\section*{The static transverse current response and Landau diamagnetism}

A static magnetic field drives an orbital current in an electron gas. We derive this current to first order in the field at every wave number, and obtain the orbital susceptibility from its long-wavelength limit. At each stop marked ``Predict'', write down an answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item Nonrelativistic electrons of mass $m$, charge $-e$ (with $e>0$), spin $1/2$ and $g$ factor $2$ move without mutual interaction in a uniform neutralising background. They fill a periodic box of volume $V$. Units are SI.
\item The temperature is zero. The unperturbed orbitals are plane waves $|\mathbf k\rangle$ of energy $\varepsilon_{\mathbf k}=\frac{1}{2}\hbar^2k^2/m$. For each spin direction the occupation $f_{\mathbf k}$ is $1$ inside the Fermi sphere of radius $k_F$ and $0$ outside. All occupied energy shells are full, so the ground state is nondegenerate.
\item The field $\mathbf B=\nabla\times\mathbf A$ is static and classical. It is the total field, including the part produced by induced currents. The response is calculated to first order in $\mathbf A$.
\item The first-order coefficient is found in the finite box. Then $V\to\infty$ at fixed wave vector, and the long-wavelength limit is taken last.
\end{enumerate}

In the large box $V^{-1}\sum_{\mathbf k}$ becomes $\int d^3k/(2\pi)^3$, and the density, with both spins counted, is
\begin{equation}\label{eq:n}
n=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}=\frac{k_F^3}{3\pi^2}.
\end{equation}
A linear response can be built from Fourier components, so we take
\begin{equation}
\mathbf A(\mathbf r)=\mathbf A_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+\mathbf A_{\mathbf q}^{*}e^{-i\mathbf q\cdot\mathbf r},\qquad \mathbf q\neq0 .
\end{equation}
For any field $X$ we define $X_{\mathbf q}=V^{-1}\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}X(\mathbf r)$. The Cartesian axes are numbered $1$, $2$ and $3$, with $\mathbf q$ along axis $3$. The letter $x$ is reserved for the reduced wave number
\begin{equation}
x=\frac{q}{2k_F}.
\end{equation}

The Hamiltonian of one electron is
\begin{equation}\label{eq:h}
H=\frac{(\mathbf p+e\mathbf A)^2}{2m}+\mu_B\,\boldsymbol\sigma\cdot\mathbf B,\qquad \mu_B=\frac{e\hbar}{2m},
\end{equation}
where $\boldsymbol\sigma$ denotes the Pauli matrices. At first order the orbital and spin couplings act separately. A cross term would contain a single Pauli matrix summed over two equally occupied spin states, and that trace is zero. We therefore set the spin term aside until Section 8.

\subsection*{2. The two parts of the current}

The velocity operator is $\mathbf v=(\mathbf p+e\mathbf A)/m$. The particle current density at a point $\mathbf R$ is the symmetrised product of velocity and density, summed over the electrons $i$:
\begin{equation}\label{eq:j}
\mathbf j(\mathbf R)=\frac{1}{2m}\sum_i\{\mathbf p_i,\delta(\mathbf R-\mathbf r_i)\}+\frac{e}{m}\,\hat n(\mathbf R)\,\mathbf A(\mathbf R).
\end{equation}
Braces denote the anticommutator, and $\hat n(\mathbf R)=\sum_i\delta(\mathbf R-\mathbf r_i)$. The first term is called the paramagnetic current $\mathbf j^{p}$ and the second the diamagnetic current. The electric current density is $\mathbf J=-e\langle\mathbf j\rangle$.

\paragraph{Predict.} Which of the two terms needs the perturbed wave function at first order in $\mathbf A$?

\paragraph{Answer.} The diamagnetic term already contains one factor $\mathbf A$, so the unperturbed density suffices, and the term equals $(en/m)\mathbf A$. The paramagnetic term contains no $\mathbf A$ and averages to zero in the unperturbed Fermi sphere. Its first-order value comes from the change of the state.

That change is caused by the part of the orbital Hamiltonian linear in $\mathbf A$,
\begin{equation}
W=\frac{e}{2m}\,(\mathbf p\cdot\mathbf A+\mathbf A\cdot\mathbf p).
\end{equation}
Between $\langle\mathbf k+\mathbf q|$ and $|\mathbf k\rangle$, the momentum on the left gives $\hbar(\mathbf k+\mathbf q)$ and the momentum on the right gives $\hbar\mathbf k$. The same happens in $\mathbf j^p_{\mathbf q}=\frac{1}{2}\{\mathbf p,e^{-i\mathbf q\cdot\mathbf r}\}/(mV)$, the Fourier component of the one-electron paramagnetic current. Hence
\begin{equation}\label{eq:me}
\langle\mathbf k+\mathbf q|W|\mathbf k\rangle=\frac{e\hbar}{m}\,\boldsymbol\kappa\cdot\mathbf A_{\mathbf q},\qquad
\langle\mathbf k|\mathbf j^p_{\mathbf q}|\mathbf k+\mathbf q\rangle=\frac{\hbar\boldsymbol\kappa}{mV},\qquad
\boldsymbol\kappa=\mathbf k+\frac{\mathbf q}{2}.
\end{equation}

\subsection*{3. The response kernel}

A one-electron perturbation $W$ connects the ground state to states in which an electron has moved from an occupied orbital $\mathbf k$ to an empty orbital $\mathbf k'$. By nondegenerate perturbation theory, each such state is admixed with amplitude $W_{\mathbf k'\mathbf k}/(\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k'})$. Let $O$ be another one-electron operator, with both $O$ and $W$ diagonal in the spin label $s$. The corrections to the ket and to the bra give
\begin{equation}
\delta\langle O\rangle=\sum_s\sum_{\mathbf k,\mathbf k'}f_{\mathbf k}(1-f_{\mathbf k'})\,
\frac{O_{\mathbf k\mathbf k'}W_{\mathbf k'\mathbf k}+W_{\mathbf k\mathbf k'}O_{\mathbf k'\mathbf k}}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k'}} .
\end{equation}
Exchange the labels $\mathbf k$ and $\mathbf k'$ in the second term. The denominator changes sign, and the occupations combine to $f_{\mathbf k}(1-f_{\mathbf k'})-f_{\mathbf k'}(1-f_{\mathbf k})=f_{\mathbf k}-f_{\mathbf k'}$. Thus
\begin{equation}\label{eq:lin}
\delta\langle O\rangle=\sum_s\sum_{\mathbf k,\mathbf k'}\frac{f_{\mathbf k}-f_{\mathbf k'}}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k'}}\,O_{\mathbf k\mathbf k'}W_{\mathbf k'\mathbf k},
\end{equation}
where terms with equal occupations count as zero.

For $O=\mathbf j^p_{\mathbf q}$, the factor $e^{-i\mathbf q\cdot\mathbf r}$ selects $\mathbf k'=\mathbf k+\mathbf q$. Insert \eqref{eq:me}, sum over spin, add the diamagnetic term and multiply by $-e$:
\begin{equation}\label{eq:K}
J_{\mathbf q,\alpha}=-e^2\sum_\beta K_{\alpha\beta}A_{\mathbf q,\beta},\qquad
K_{\alpha\beta}=\frac nm\,\delta_{\alpha\beta}+\chi^{jj}_{\alpha\beta}.
\end{equation}
Here the static paramagnetic current response is
\begin{equation}\label{eq:chi}
\chi^{jj}_{\alpha\beta}(\mathbf q,0)=\frac{2\hbar^2}{m^2}\int\frac{d^3k}{(2\pi)^3}\,
\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}}\,\kappa_\alpha\kappa_\beta ,
\end{equation}
and the second argument records that the frequency is zero.

\paragraph{Predict.} What sign do the diagonal elements of $\chi^{jj}$ have?

\paragraph{Answer.} When the occupations differ, the occupied orbital has the lower energy, so the quotient in \eqref{eq:chi} is negative. Since $\kappa_\alpha^2\geq0$, the diagonal elements are negative. The paramagnetic response opposes the term $n/m$, and the sign of the kernel depends on which is larger.

To evaluate \eqref{eq:chi}, note that
\begin{equation}
\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}=\frac{\hbar^2q}{m}\,\kappa_3 .
\end{equation}
Before separating the two occupations, remove the slab $|\kappa_3|<\delta$. At fixed $\kappa_3$ the occupations differ on an area of at most $2\pi q|\kappa_3|$, which compensates the denominator, so the slab's contribution vanishes as $\delta\to0$. Each separate integral then becomes a principal value, written $\mathcal P$.

In the integral containing $f_{\mathbf k+\mathbf q}$ substitute $\mathbf k\to-\mathbf k-\mathbf q$. This turns $f_{\mathbf k+\mathbf q}$ into $f_{\mathbf k}$ and $\boldsymbol\kappa$ into $-\boldsymbol\kappa$. It reverses the denominator and preserves both $\kappa_\alpha\kappa_\beta$ and the slab. The two contributions are therefore equal:
\begin{equation}\label{eq:pv}
\chi^{jj}_{\alpha\beta}=-\frac{4}{mq}\,\mathcal P\!\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{\kappa_\alpha\kappa_\beta}{k_3+q/2}.
\end{equation}
Every off-diagonal integrand is odd in $k_1$ or $k_2$ and integrates to zero. Rotation about axis $3$ makes the two diagonal elements transverse to $\mathbf q$ equal. Two functions remain: the longitudinal kernel $K_{\parallel}=K_{33}$ and the transverse kernel $K_T=K_{11}=K_{22}$.

\subsection*{4. The longitudinal kernel}

\paragraph{Predict.} Find $K_\parallel$ without integrating. What magnetic field belongs to a vector potential parallel to $\mathbf q$?

\paragraph{Answer.} Such a potential is the gradient of a periodic function $\Lambda$, and its curl is zero. Multiplying each orbital by $e^{-ie\Lambda/\hbar}$ compensates it in both the Hamiltonian and the current. Gauge invariance thus requires $K_\parallel=0$.

Equation \eqref{eq:pv} meets this requirement. One factor $\kappa_3$ cancels the denominator, the term $k_3$ integrates to zero over the sphere, and \eqref{eq:n} gives
\begin{equation}
\chi^{jj}_{33}=-\frac{4}{mq}\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\Big(k_3+\frac q2\Big)
=-\frac{4}{mq}\cdot\frac q2\cdot\frac n2=-\frac nm .
\end{equation}
The paramagnetic and diamagnetic currents cancel at every $q$.

\subsection*{5. The transverse integral}

For $\mathbf A_{\mathbf q}$ along axis $1$ the numerator in \eqref{eq:pv} is $k_1^2$, and the denominator survives. Slice the Fermi sphere into discs of fixed $k_3=k_Fu$, on each of which the denominator is the constant $k_F(u+x)$.

\paragraph{Predict.} With what power of $1-u^2$ does a disc contribute?

\paragraph{Answer.} The disc has radius $\rho=k_F\sqrt{1-u^2}$. Its area supplies $\rho^2$ and the weight $k_1^2$ supplies another $\rho^2$, so the power is two. In polar coordinates $(t,\varphi)$,
\begin{equation}
\int_{\rm disc}k_1^2\,dk_1\,dk_2=\int_0^\rho t^3\,dt\int_0^{2\pi}\cos^2\varphi\,d\varphi=\frac{\pi}{4}\,k_F^4(1-u^2)^2 .
\end{equation}

Write $\chi^{jj}_T=\chi^{jj}_{11}$. With $q=2k_Fx$ and $k_F^3=3\pi^2n$,
\begin{equation}\label{eq:chiT}
\chi^{jj}_T=-\frac{k_F^4}{8\pi^2mq}\,I(x)=-\frac{3n}{16mx}\,I(x),\qquad
I(x)=\mathcal P\!\int_{-1}^{1}\frac{(1-u^2)^2}{u+x}\,du .
\end{equation}
To isolate the pole, subtract the value of the numerator at $u=-x$. The difference factorises as $(u^2-x^2)(u^2+x^2-2)$, so
\begin{equation}
\frac{(1-u^2)^2}{u+x}=\frac{(1-x^2)^2}{u+x}+(u-x)(u^2+x^2-2).
\end{equation}
The odd part of the polynomial integrates to zero, and its even part gives
\begin{equation}
-x\int_{-1}^1(u^2+x^2-2)\,du=\frac{10}{3}\,x-2x^3 .
\end{equation}
The pole term needs
\begin{equation}\label{eq:L}
L(x)=\mathcal P\!\int_{-1}^1\frac{du}{u+x}=\ln\left|\frac{1+x}{1-x}\right| .
\end{equation}
For $x<1$ the logarithms from the two edges of the excluded interval cancel. For $x>1$ the pole lies outside the range, and the same expression results. Altogether $I=\tfrac{10}{3}x-2x^3+(1-x^2)^2L$, and \eqref{eq:chiT} becomes
\begin{equation}
\chi^{jj}_T(q,0)=-\frac nm\left[\frac58-\frac38x^2+\frac{3(1-x^2)^2}{16x}\,L(x)\right].
\end{equation}
Adding $n/m$ gives the transverse kernel:
\begin{equation}\label{eq:KT}
K_T(q)=\frac nm\,F(x),\qquad
F(x)=\frac38\left[1+x^2-\frac{(1-x^2)^2}{2x}\ln\left|\frac{1+x}{1-x}\right|\right].
\end{equation}
At $x=1$ the prefactor $(1-x^2)^2$ overcomes the logarithm, and $F$ is continuous with $F(1)=3/4$.

\subsection*{6. Long and short wavelengths}

\paragraph{Predict.} Does $F$ tend to $0$, to $1$ or to something in between as $x\to0$? What happens as $x\to\infty$?

\paragraph{Answer.} For $x<1$ use the series $L/2x=\sum_{j\geq0}x^{2j}/(2j+1)$. Multiplication by $1-2x^2+x^4$ gives the constant term $1$ and the quadratic term $-\tfrac53x^2$. For $j\geq2$ the coefficient of $x^{2j}$ is
\begin{equation}
\frac1{2j+1}-\frac2{2j-1}+\frac1{2j-3}=\frac{8}{(2j+1)(2j-1)(2j-3)} .
\end{equation}
In the bracket of \eqref{eq:KT} the constants cancel, and the quadratic terms add to $\tfrac83x^2$. Hence
\begin{equation}\label{eq:series}
F(x)=x^2-3\sum_{j=2}^{\infty}\frac{x^{2j}}{(2j+1)(2j-1)(2j-3)}
=x^2-\frac{x^4}{5}-\cdots .
\end{equation}
So $F\to0$ at long wavelength: the paramagnetic current cancels the diamagnetic current at order $q^0$ and leaves a remainder of order $q^2$.

For short wavelengths, observe that $L(1/x)=L(x)$. Substitution in \eqref{eq:KT} then gives
\begin{equation}\label{eq:dual}
F(x)=x^2F(1/x)=1-\frac{1}{5x^2}-\cdots\qquad(x>1),
\end{equation}
so the kernel approaches its diamagnetic part $n/m$.

These two relations also fix the sign. Every term after the first in \eqref{eq:series} is negative, so $F/x^2$ falls monotonically from $1$ to $3/4$ as $x$ goes from $0$ to $1$. By \eqref{eq:dual}, $F$ then rises from $3/4$ towards $1$ for $x>1$. Consequently $0<K_T<n/m$ for every $q>0$.

The reduced wave number $x=q/2k_F$ runs along the horizontal axis of the figure, which shows $F=mK_T/n$ and $F/x^2$ from \eqref{eq:KT}; in these variables the curves are the same at every density. The kernel rises from zero, where the paramagnetic and diamagnetic currents cancel, towards the value $F=1$ of the diamagnetic term alone. The quotient $F/x^2$, proportional to $K_T/q^2$, starts from the finite value $1$, crosses $F$ at the height $3/4$ when $q=2k_F$, and falls off as $1/x^2$ at short wavelengths.

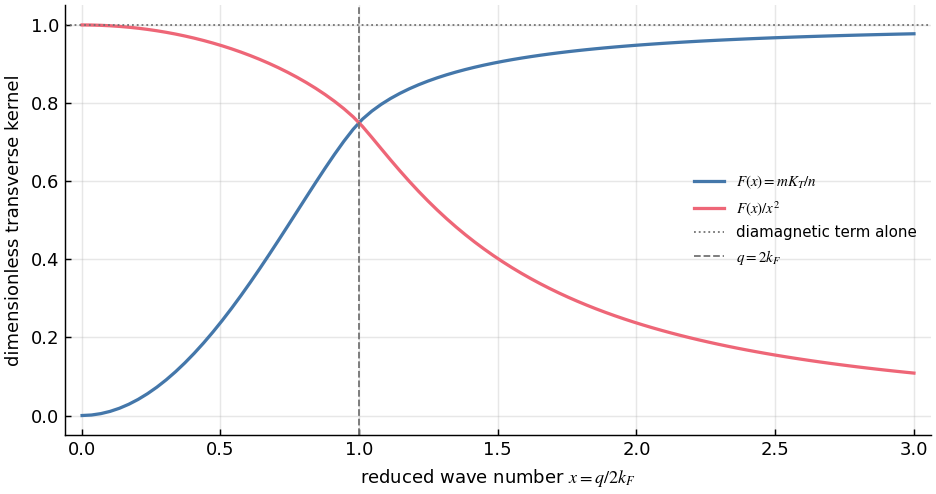

\subsection*{7. No Meissner term, and the Landau susceptibility}

Let a transverse external current $\mathbf J^{\rm ext}$ be the source of the field. For transverse $\mathbf A$, Amp\`ere's law with the orbital current \eqref{eq:K} reads
\begin{equation}
q^2\mathbf A_{\mathbf q}=\mu_0\big(\mathbf J^{\rm ext}_{\mathbf q}-e^2K_T\mathbf A_{\mathbf q}\big).
\end{equation}
If $\mathbf B^{\rm ext}$ is the field of the same source in vacuum, it follows that
\begin{equation}\label{eq:screen}
\mathbf B_{\mathbf q}=\frac{\mathbf B^{\rm ext}_{\mathbf q}}{1+\mu_0e^2K_T(q)/q^2}.
\end{equation}

\paragraph{Predict.} What would happen to a slowly varying field if $K_T$ tended to a positive constant $K_0$? What happens with the kernel we found?

\paragraph{Answer.} With $\lambda^{-2}=\mu_0e^2K_0$, the ratio of the fields at small $q$ would be $q^2/(q^2+\lambda^{-2})$, which tends to zero. A slowly varying field would be expelled. A nonzero limit $K_T(q\to0)$ is therefore called a Meissner term. By \eqref{eq:series} our gas has none. The quotient $K_T/q^2$ stays finite, and the field penetrates.

To express this as a susceptibility, write the induced current as $\mathbf J=\nabla\times\mathbf M$ with a transverse magnetisation $\mathbf M$. We define susceptibilities with respect to the total field, $\mu_0\mathbf M_{\mathbf q}=\chi(q)\mathbf B_{\mathbf q}$. The susceptibility referred to $\mathbf B/\mu_0-\mathbf M$ is then $\chi/(1-\chi)$. Since $i\mathbf q\times(i\mathbf q\times\mathbf A_{\mathbf q})=q^2\mathbf A_{\mathbf q}$ for a transverse potential,
\begin{equation}
\mathbf J_{\mathbf q}=\frac{\chi_{\rm orb}(q)}{\mu_0}\,q^2\mathbf A_{\mathbf q}.
\end{equation}
Comparison with \eqref{eq:K} yields
\begin{equation}\label{eq:orb}
\chi_{\rm orb}(q)=-\mu_0e^2\,\frac{K_T(q)}{q^2}=-\frac{\mu_0e^2n}{4mk_F^2}\,\frac{F(x)}{x^2}.
\end{equation}
This is negative at every $q$, so the orbital response is diamagnetic. Its long-wavelength limit is the Landau susceptibility. With $F/x^2\to1$ and \eqref{eq:n},
\begin{equation}\label{eq:landau}
\chi_L=-\mu_0e^2\lim_{q\to0}\frac{K_T(q)}{q^2}=-\frac{\mu_0e^2k_F}{12\pi^2m}.
\end{equation}

\subsection*{8. Comparison with the spin response}

Return to the spin term of \eqref{eq:h}. With $\mathbf A_{\mathbf q}$ along axis $1$ the field lies along axis $2$, and we quantise the spin along that axis. In \eqref{eq:lin} take $W=\mu_B\sigma_2B(\mathbf r)$ and the spin magnetisation $O=-\mu_B\sigma_2e^{-i\mathbf q\cdot\mathbf r}/V$. Because $\sigma_2^2=1$, the spin sum gives a factor $2$, and
\begin{equation}
\chi_{\rm spin}(q)=-\mu_0\mu_B^2\,\chi_0(q),\qquad
\chi_0(q)=2\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}} .
\end{equation}
The function $\chi_0$ is the static Lindhard function.

\paragraph{Predict.} How does the disc integration change?

\paragraph{Answer.} The weight $k_1^2$ is absent, so each disc contributes its area $\pi k_F^2(1-u^2)$. The steps leading to \eqref{eq:chiT} now give
\begin{equation}
\chi_0=-\frac{mk_F}{4\pi^2\hbar^2x}\,\mathcal P\!\int_{-1}^1\frac{1-u^2}{u+x}\,du .
\end{equation}
The integrand equals $(1-x^2)/(u+x)-(u-x)$, so by \eqref{eq:L} the integral is $2x+(1-x^2)L$. Therefore
\begin{equation}\label{eq:spin}
\chi_{\rm spin}(q)=\chi_P\,G(x),\qquad G(x)=\frac12+\frac{1-x^2}{4x}\,L(x).
\end{equation}
Since $G\to1$ as $x\to0$, the prefactor is the uniform spin susceptibility, called the Pauli susceptibility:
\begin{equation}\label{eq:pauli}
\chi_P=\mu_0\mu_B^2\,\frac{mk_F}{\pi^2\hbar^2}=\frac{\mu_0e^2k_F}{4\pi^2m}.
\end{equation}
Comparing \eqref{eq:landau} with \eqref{eq:pauli}, we obtain, under the four premises of Section 1,
\begin{equation}\label{eq:third}
\chi_L=-\frac13\,\chi_P,\qquad \chi_L+\chi_P=\frac23\,\chi_P .
\end{equation}

\paragraph{Predict.} The functions $F$ and $G$ contain the same logarithm. Which operation turns one into the other?

\paragraph{Answer.} Differentiation lowers the power of $1-x^2$ in front of the logarithm. Using $L'=2/(1-x^2)$,
\begin{equation}
\frac{d}{dx}\big[xF(x)\big]=\frac38\left[4x^2+2x(1-x^2)L\right]=3x^2G(x).
\end{equation}
Integrate from $0$, where $xF$ vanishes, and use \eqref{eq:orb}, \eqref{eq:spin} and \eqref{eq:third}:
\begin{equation}
\chi_{\rm orb}(q)=-\frac1{q^3}\int_0^q q'^2\,\chi_{\rm spin}(q')\,dq' .
\end{equation}
The orbital susceptibility at wave number $q$ is thus $-1/3$ times the average of the spin susceptibility over a ball of radius $q$ in wave-vector space. Equation \eqref{eq:third} is the limit in which the ball shrinks to a point.

\subsection*{9. Numerical illustration: a free-electron model of sodium}

Model the conduction electrons of sodium as the gas of Section 1, with the free-electron mass and an assumed density $n=2.5 \times 10^{28}\ \mathrm{m^{-3}}$. All the numbers below belong to this model. Equation \eqref{eq:n} gives $k_F=9.05\ \mathrm{nm^{-1}}$, and \eqref{eq:landau} and \eqref{eq:pauli} give
\begin{equation}
\chi_L=-2.70 \times 10^{-6},\qquad \chi_P=8.11 \times 10^{-6}.
\end{equation}
Their sum is $5.41 \times 10^{-6}$, so the model is paramagnetic at long wavelength.

For the diamagnetic term taken alone, $K_0=n/m$, the length $\lambda$ of Section 7 is
\begin{equation}
\lambda_0=\sqrt{\frac{m}{\mu_0ne^2}}=33.6\ \mathrm{nm}.
\end{equation}
In terms of this length, \eqref{eq:orb} reads $\chi_{\rm orb}=-F(x)/(q\lambda_0)^2$, and $\chi_L=-1/(2k_F\lambda_0)^2$. Now apply an external field of wavelength $2\pi/q=1000\ \mathrm{nm}$, for which $x=3.47 \times 10^{-4}$ and $q\lambda_0=0.211$.

\paragraph{Predict.} Leaving the spins aside, how much of this field would remain with the diamagnetic current alone, and how much remains with the full kernel?

\paragraph{Answer.} With $K_T$ replaced by $n/m$, equation \eqref{eq:screen} would leave the fraction $0.0427$ of the external field. The full kernel \eqref{eq:KT} has $F=1.21 \times 10^{-7}$, so the paramagnetic current cancels all but this fraction of the diamagnetic current. The total field is $\mathbf B^{\rm ext}_{\mathbf q}/(1-\chi_{\rm orb})$, and the orbital currents lower it by the relative amount
\begin{equation}
1-\frac{B_{\mathbf q}}{B^{\rm ext}_{\mathbf q}}=\frac{-\chi_{\rm orb}}{1-\chi_{\rm orb}}=2.70 \times 10^{-6}.
\end{equation}